# Solution key: Kissinger analysis of JMAK kinetics under constant heating

## Problem

An amorphous film of a phase-change alloy such as Ge₂Sb₂Te₅ crystallises in a calorimeter while its temperature rises at the constant rate $\beta=dT/dt>0$. The signal is taken as proportional to $dX/dt$, where $X$ is the crystallised fraction. The kinetics are of Johnson–Mehl–Avrami–Kolmogorov (JMAK) form,

$$X=1-e^{-X_e},\qquad X_e=\theta^n,\qquad \theta=\int k\,dt,\qquad k=k_0e^{-E/(RT)}. \tag{1}$$

Let $T_p$ be the temperature of the rate peak and $x_p=E/(RT_p)$.

**(a)** Show by direct integration that, up to relative terms of order $RT_p/E$,

$$\frac{\beta E}{RT_p^2}=k(T_p), \tag{2}$$

that $X(T_p)$ is near $1-1/e$, and that $\ln(\beta/T_p^2)$ against $1/T_p$ has slope $-E/R$ to leading order. Relate $E$ to the energies of nucleation and growth. *(10 marks)*

**(b)** Obtain the slope and the energy again from nucleation and growth events, without the temperature integral. *(10 marks)*

**(c)** State what each route assumes. *(4 marks)*

**(d)** Apply the results to a model film and decide what a curved Kissinger plot implies. *(6 marks)*

**Conventions.** Energies are molar and positive, and $R$ is the gas constant. The nucleation index $a$ is 0 for a fixed number of nuclei present from the start and 1 for continuous nucleation. The number of growing dimensions is $d$. The growth index $m$ is 1 for interface-controlled growth and 1/2 for diffusion-controlled growth. We write $q=dm$ and $n=a+q$. A grain born at time $t'$ has the size $(\int_{t'}^{t}v\,dt'')^m$, where $v$ is a speed for $m=1$ and is proportional to a diffusivity for $m=1/2$. The nucleation rate per volume is $I\propto e^{-E_N/(RT)}$, and $v\propto e^{-E_G/(RT)}$. A constant $s$ contains the grain shape and any fixed dimensions.

## (a) First route: the temperature integral

**Step 1: the energy in $k$.** At constant temperature the extended fraction, which counts grains as if they did not overlap, is

$$X_e=sN(vt)^q\quad(a=0),\qquad X_e=sI\int_0^t[v(t-t')]^q\,dt'=\frac{sIv^q}{q+1}\,t^{q+1}\quad(a=1),$$

where $N$ is the fixed number of nuclei per volume. Setting $X_e=(kt)^n$ gives

$$k^n=sNv^q\quad(a=0),\qquad k^n=\frac{sIv^q}{n}\quad(a=1). \tag{3}$$

In both cases $k^n$ varies with temperature as $I^a v^{dm}$. Its exponent is $-(aE_N+dmE_G)/(RT)$, and this must equal $-nE/(RT)$. Hence

$$E=\frac{aE_N+dm\,E_G}{n}. \tag{4}$$

This $k(T)$ is now used in equation (1) during heating.

**Step 2: the integral.** Heating is taken to start from $T=0$. Since $dt=dT/\beta$,

$$\theta(T)=\frac{k_0}{\beta}\int_0^T e^{-E/(RT')}\,dT'.$$

Put $y=E/(RT')$, so that $dT'=-(E/R)\,dy/y^2$, and write $x=E/(RT)$. Then

$$\theta=\frac{k_0E}{\beta R}\int_x^\infty\frac{e^{-y}}{y^2}\,dy.$$

The shift $y=x+\sigma$ takes out the dominant factor:

$$\theta=\frac{k(T)\,RT^2}{\beta E}\,S(x),\qquad S(x)=\int_0^\infty\frac{e^{-\sigma}}{(1+\sigma/x)^2}\,d\sigma. \tag{5}$$

Integration by parts gives the closed form $S=x+x^2e^x\,\mathrm{Ei}(-x)$, with $\mathrm{Ei}(-x)=-\int_x^\infty e^{-y}dy/y$.

For $z>0$ we have $1-2z<(1+z)^{-2}<1-2z+3z^2$. Multiplication by $(1+z)^2$ proves both bounds: the left side becomes $1-3z^2-2z^3$ and the right side becomes $1+4z^3+3z^4$. With $z=\sigma/x$, integration against $e^{-\sigma}$ yields

$$1-\frac2x<S(x)<1-\frac2x+\frac6{x^2}. \tag{6}$$

Equation (5) also shows that $0<S<1$ and that $S$ increases with $x$, hence decreases with temperature.

**Step 3: the peak.** Differentiating equation (1) gives

$$\frac{dX}{dt}=nk\,\theta^{n-1}e^{-\theta^n}.$$

Its logarithmic time derivative is

$$\frac{d}{dt}\ln\frac{dX}{dt}=\frac{\beta E}{RT^2}+(n-1)\frac{k}{\theta}-nk\,\theta^{n-1}.$$

By equation (5), the first term equals $kS/\theta$. The derivative is therefore

$$\frac{k}{\theta}\left[S+n-1-n\theta^n\right]. \tag{7}$$

As $T$ rises from 0, the bracket starts at $n>0$, since $S\to1$ and $\theta\to0$. It falls steadily, because $S$ decreases and $\theta$ increases, and it becomes negative because $\theta$ grows without bound. It therefore has one zero, which is the single maximum of the rate. With $S_p=S(x_p)$,

$$X_e(T_p)=\theta_p^n=1-\frac{1-S_p}{n}. \tag{8}$$

By equation (6), $1-S_p=2/x_p+O(x_p^{-2})$. Thus $X_e(T_p)=1-2/(nx_p)+O(x_p^{-2})$, and

$$X(T_p)=1-\frac1e-\frac{2}{e\,n\,x_p}+O(x_p^{-2}). \tag{9}$$

**Step 4: the Kissinger relation.** Solving equation (5) for the heating rate and inserting equation (8) gives

$$\frac{\beta E}{RT_p^2}=k(T_p)\,G(x_p),\qquad G=\frac{S_p}{\left[1-(1-S_p)/n\right]^{1/n}}. \tag{10}$$

Let $\delta=1-S_p$. To first order, $\ln G=-\delta+\delta/n^2$, so

$$G=1-\frac{2}{x_p}\left(1-\frac1{n^2}\right)+O(x_p^{-2}). \tag{11}$$

This proves equation (2) with its stated order of error. For $n=1$, equation (10) gives $G=1$ identically, and equation (2) then has no correction.

**Step 5: the slope.** The logarithm of equation (10) is

$$\ln\frac{\beta}{T_p^2}=\ln\frac{k_0R}{E}-\frac{E}{RT_p}+\ln G(x_p).$$

Since $d/d(1/T_p)=(E/R)\,d/dx_p$, equation (11) gives

$$\frac{d\ln(\beta/T_p^2)}{d(1/T_p)}=-\frac ER\left[1-\frac{2}{x_p^2}\left(1-\frac1{n^2}\right)+O(x_p^{-3})\right]. \tag{12}$$

The peak condition has a relative correction of first order in $RT_p/E$, whereas the slope has one of second order. To leading order the slope is $-E/R$, with $E$ from equation (4).

*Marks: energy 2, integral 2, peak 3, relation 2, slope 1.*

## (b) Second route: exponential growth of the event rates near the peak

**Step 1: local form of the rates.** Count time from the passage through $T_p$, so that $T=T_p+\beta t$. The identity

$$\frac1T=\frac1{T_p}-\frac{\beta t}{T_p^2}+\frac{\beta^2t^2}{T_p^2T}$$

turns an Arrhenius rate of energy $E_i$ into its value at $T_p$ times $e^{\varepsilon_it}$, where $\varepsilon_i=\beta E_i/(RT_p^2)$, once the quadratic term is dropped. With $E$ defined by equation (4), let $\varepsilon=\beta E/(RT_p^2)$. For times of order $1/\varepsilon$, the dropped exponent is of order $(E_i/E)(RT_p/E)$. At fixed energy ratios it is of order $RT_p/E$. We therefore use

$$I=I_pe^{\nu t},\qquad v=v_pe^{\gamma t},\qquad \nu=\frac{\beta E_N}{RT_p^2},\qquad \gamma=\frac{\beta E_G}{RT_p^2}.$$

**Step 2: the extended fraction for continuous nucleation.** A grain born at $t'$ has accumulated $(v_p/\gamma)(e^{\gamma t}-e^{\gamma t'})$ by time $t$. Summing over births gives

$$X_e=sI_p\left(\frac{v_p}{\gamma}\right)^q\int_{-\infty}^{t}e^{\nu t'}\left(e^{\gamma t}-e^{\gamma t'}\right)^q dt'.$$

With the age $\tau=t-t'$, the time dependence factors out:

$$X_e=sI_p\left(\frac{v_p}{\gamma}\right)^q e^{(\nu+q\gamma)t}\int_0^\infty e^{-\nu\tau}\left(1-e^{-\gamma\tau}\right)^q d\tau.$$

The substitution $u=e^{-\gamma\tau}$ turns the last integral into $\mathrm B(\nu/\gamma,\,q+1)/\gamma$, where $\mathrm B$ is Euler's beta function. Hence

$$X_e=A\,e^{(\nu+q\gamma)t},\qquad A=\frac{sI_pv_p^q}{\gamma^{\,q+1}}\,\mathrm B\!\left(\frac{E_N}{E_G},\,q+1\right). \tag{13}$$

**Step 3: the extended fraction for a fixed number of nuclei.** Here all grains have grown since the start, and

$$X_e=sN\left(\frac{v_p}{\gamma}\right)^q e^{q\gamma t}. \tag{14}$$

In both cases the growth exponent of $X_e$ is $a\nu+q\gamma=n\varepsilon$. The combination $(aE_N+dmE_G)/n$ thus appears directly from the heating experiment.

**Step 4: the peak.** Since $dX_e/dt=n\varepsilon X_e$,

$$\frac{dX}{dt}=n\varepsilon\,X_e\,e^{-X_e}.$$

The derivative of $X_ee^{-X_e}$ with respect to $X_e$ is $(1-X_e)e^{-X_e}$, so the maximum lies at $X_e=1$. There $X=1-1/e$. The peak was placed at $t=0$, so the prefactor of the exponential in equation (13) or (14) must equal 1.

**Step 5: the heating rate.** For $a=0$, equation (14) gives $\gamma^q=sNv_p^q$. The local rate constant defined at fixed temperature satisfies $k^q=sNv^q$, and $\gamma=\varepsilon$. Therefore $\varepsilon=k(T_p)$, which is equation (2).

For $a=1$, the local rate constant satisfies $nk^n=sIv^q$. With $r=E_N/E_G$ and $\varepsilon/\gamma=(r+n-1)/n$, the condition $A=1$ becomes

$$\frac{\beta E}{RT_p^2}=c\,k(T_p),\qquad c=\frac{r+n-1}{n}\left[n\,\mathrm B(r,n)\right]^{1/n}. \tag{15}$$

For $r=1$, $\mathrm B(1,n)=1/n$ and $c=1$, so equation (2) returns. For other $r$, the factor $c$ depends on $n$ and $E_N/E_G$ but not on temperature.

**Step 6: the slope.** Taking the logarithm of equation (15),

$$\ln\frac{\beta}{T_p^2}=\ln\frac{c\,k_0R}{E}-\frac{E}{RT_p}. \tag{16}$$

The slope is $-E/R$, and $c$ enters the intercept alone. At fixed $n$ and $r$, the terms dropped in Step 1 multiply the right side of equation (15) by a function of $x_p$ of the form $1+O(1/x_p)$. Differentiating its logarithm changes the slope by a relative amount of order $1/x_p^2$.

*Marks: local rates 2, extended fraction 3, energy 1, peak 2, heating rate and slope 2.*

## (c) What each route assumes

**Common premises.** Nuclei are distributed at random in a volume much larger than a grain, so that $X=1-e^{-X_e}$. The heating rate is constant, the film temperature is uniform and known, and $a$, $d$, $m$ and all activation energies are constant. The expansions use $E/(RT_p)\gg1$.

**First route.** It assumes that $X_e$ depends on the thermal history through the single integral $\theta$. For a fixed number of nuclei this follows from $X_e=sN(\int v\,dt)^q$. For continuous nucleation with $E_N=E_G$, the ratio $I/v$ is constant, and integration over births gives

$$X_e=\frac{s}{n}\,\frac Iv\left(\int v\,dt\right)^{n}=\left(\int k\,dt\right)^n.$$

For continuous nucleation with $E_N\ne E_G$, the single integral is an additional premise. The lower limit $T=0$ is a premise too. Under these premises equations (8) and (10) need no expansion in $RT_p/E$.

**Second route.** It assumes separate Arrhenius laws for $I$ and $v$, and replaces them by exponentials in time near the peak. It does not need the single integral $\theta$, and it covers $E_N\ne E_G$. In that case the intercept contains $c$, so reading $k_0$ from it with $c=1$ gives $ck_0$ instead.

*Marks: common premises 2, one for each route.*

## (d) Model film and curved plots

**Straight reference plot.** All parameters of the film are assumed: $a=$ 1, $d=$ 2, $m=$ 1, $E_N=$ 260 kJ/mol, $E_G=$ 200 kJ/mol and $k_0=$ 10²⁴ s⁻¹. Then $n=3$, and equation (4) gives $E=$ 220 kJ/mol. With equation (1) as premise, the maxima of $dX/dt$ are as follows.

| $\beta$ (K/s) | $T_p$ (K) | $\beta E/[RT_p^2k(T_p)]$ | $X(T_p)$ |
|---|---|---|---|
| 1 | 461.6 | 0.970 | 0.628 |
| 100 | 500.5 | 0.968 | 0.628 |
| 10000 | 546.3 | 0.965 | 0.627 |

The chord between the first two points of the Kissinger plot gives 219.88 kJ/mol, and that between the last two gives 219.86 kJ/mol. The two values differ by less than one part in a thousand, in agreement with the second-order correction in equation (12).

If nucleation and growth keep their separate energies, equation (15) gives $c=$ 0.932. As a check, take the full Arrhenius integrals and find the heating rates at which $X_e=1$ is reached at the first and last temperatures of the table. Their chord gives 219.9 kJ/mol, which agrees with $E$ to within two parts in a thousand.

**A rate constant that bends the plot.** Now replace the Arrhenius law by the model law

$$k=k_1\exp\left(-\frac{B}{T-T_0}\right)\quad(T>T_0),\qquad k=0\quad(T\le T_0), \tag{17}$$

with assumed $k_1=$ 10¹³ s⁻¹, $B=$ 4000 K and $T_0=$ 330 K, and keep $n=3$. Heating starts below $T_0$. In the variable $T-T_0$, the integral for $\theta$ is that of the first route with $E/R$ replaced by $B$. Every step of that route carries over, and

$$\frac{\beta B}{(T_p-T_0)^2}=k(T_p)\,G\!\left(\frac{B}{T_p-T_0}\right). \tag{18}$$

Differentiating $\ln(\beta/T_p^2)$ from equation (18), with $\ln G$ left out, gives the apparent energy, defined as $-R$ times the local slope:

$$E_{app}=R\left[\frac{BT_p^2}{(T_p-T_0)^2}+\frac{2T_pT_0}{T_p-T_0}\right]. \tag{19}$$

The first term is the local activation energy $RT^2\,d\ln k/dT$. The second arises because this energy itself changes with temperature. Both terms decrease as $T_p$ rises, so the plot flattens towards high heating rates.

Compared with the constant $E=$ 220 kJ/mol of the Arrhenius reference film, the apparent energy from equation (19) is higher and falls steeply as $T_p$ rises, here for $B=$ 4000 K and $T_0=$ 330 K. The local activation energy, the first term of equation (19), accounts for most of $E_{app}$ and for most of its fall.

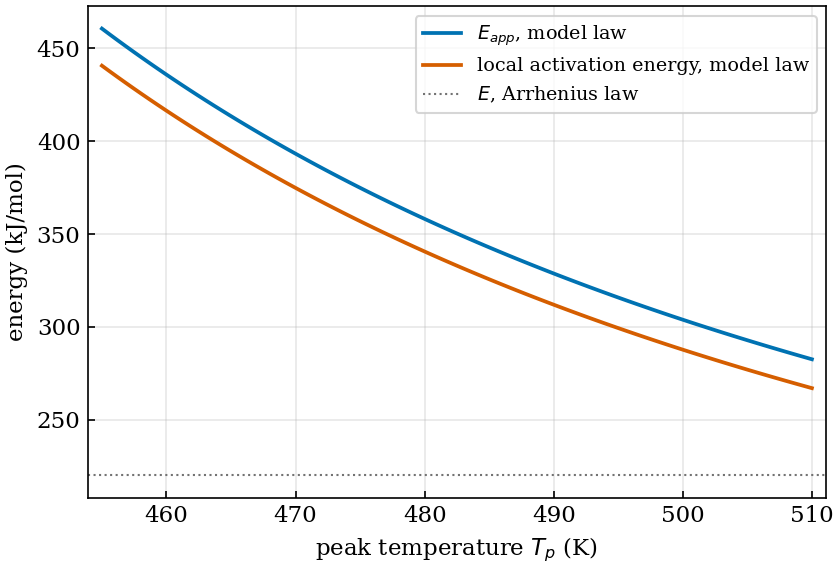

The peaks now lie at 457.8, 478.3 and 506.2 K for the same three heating rates. The two chords give 402 and 324 kJ/mol. At the middle rate, equation (19) gives 364 kJ/mol, of which the first term supplies 346 kJ/mol.

**Straightening the plot.** Equation (18) shows that $\ln[\beta/(T_p-T_0)^2]$ against $1/(T_p-T_0)$ has slope $-B$ to leading order. The chord between the first and last model peaks returns $B=$ 3991 K.

**Conclusion.** With constant $n$ and one Arrhenius $k$, equation (12) permits a slope change of second order in $RT_p/E$. A curved plot whose slope changes by more than this contradicts at least one premise of the Arrhenius analysis. A temperature-dependent activation energy is one sufficient cause, as equation (19) shows. The curvature alone does not identify the cause, since the other premises in part (c) may also fail.

*Marks: reference plot 2, curved plot 3, conclusion 1.*